# Valley anisotropy from two donor g factors

We compare two spin splittings of a donor electron in germanium, both with the field along [100]. Strong compression along [111] confines the electron to valley 1, and the splitting gives the length of the arrow $G_1\mathbf b$ in Fig. 1. Here $\mathbf b$ is the field direction and $G_1$ the g tensor of the valley. Without stress, the ground state shares the electron equally and coherently among four valleys. Their vectors are then averaged before a length is taken: the sideways parts cancel, and the g factor is the distance from the origin to the blue dot.

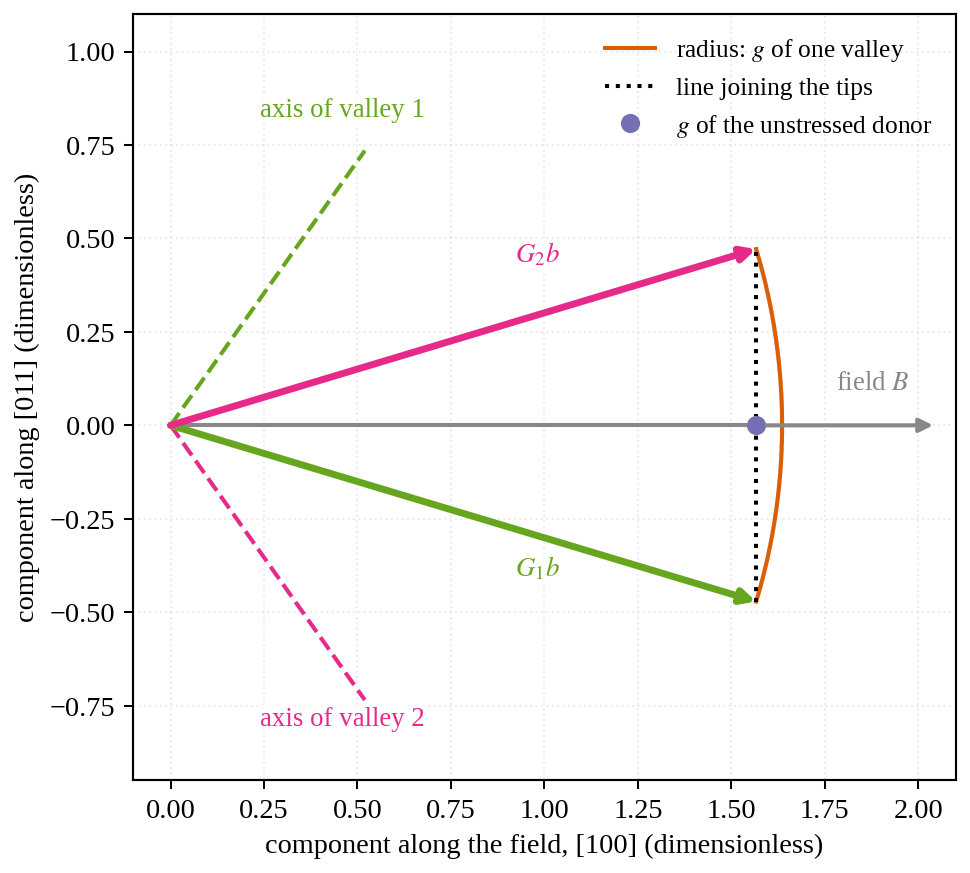

**Figure 1.** Vectors $G_j\mathbf b$ for two of the four valleys, from a symmetry-based model with chosen inputs $g_\parallel=0.9$ along the valley axis and $g_\perp=1.9$ across it. The other two vectors tilt out of the page by the same angle. Dashed lines: valley axes. Orange arc: g factor of one valley, carried round to the field direction. Blue dot: g factor of the unstressed donor.

The two g factors are the hypotenuse and one leg of a right triangle. The other leg is half the dotted line, so

$$g_{\text{valley}}^2-g_{\text{donor}}^2=\tfrac{2}{9}\,(g_\parallel-g_\perp)^2 .$$

Multiplying the height of the upper tip by $3/\sqrt2$ recovers an anisotropy $|g_\parallel-g_\perp|$ of about 1.0, although arc and dot are only about 0.07 apart on the field axis. This leverage also acts on errors: a shift of 0.01 in $g_{\text{valley}}$ alone changes the inferred anisotropy by about 7%.

The square hides the sign. In the figure each arrow leans away from its own valley axis, which means $g_\parallel<g_\perp$, but two lengths cannot show this; a third splitting, with the field along the compression axis, would. The relation also requires a weak field and no Zeeman coupling between valleys, since such coupling could move the dot along the field axis.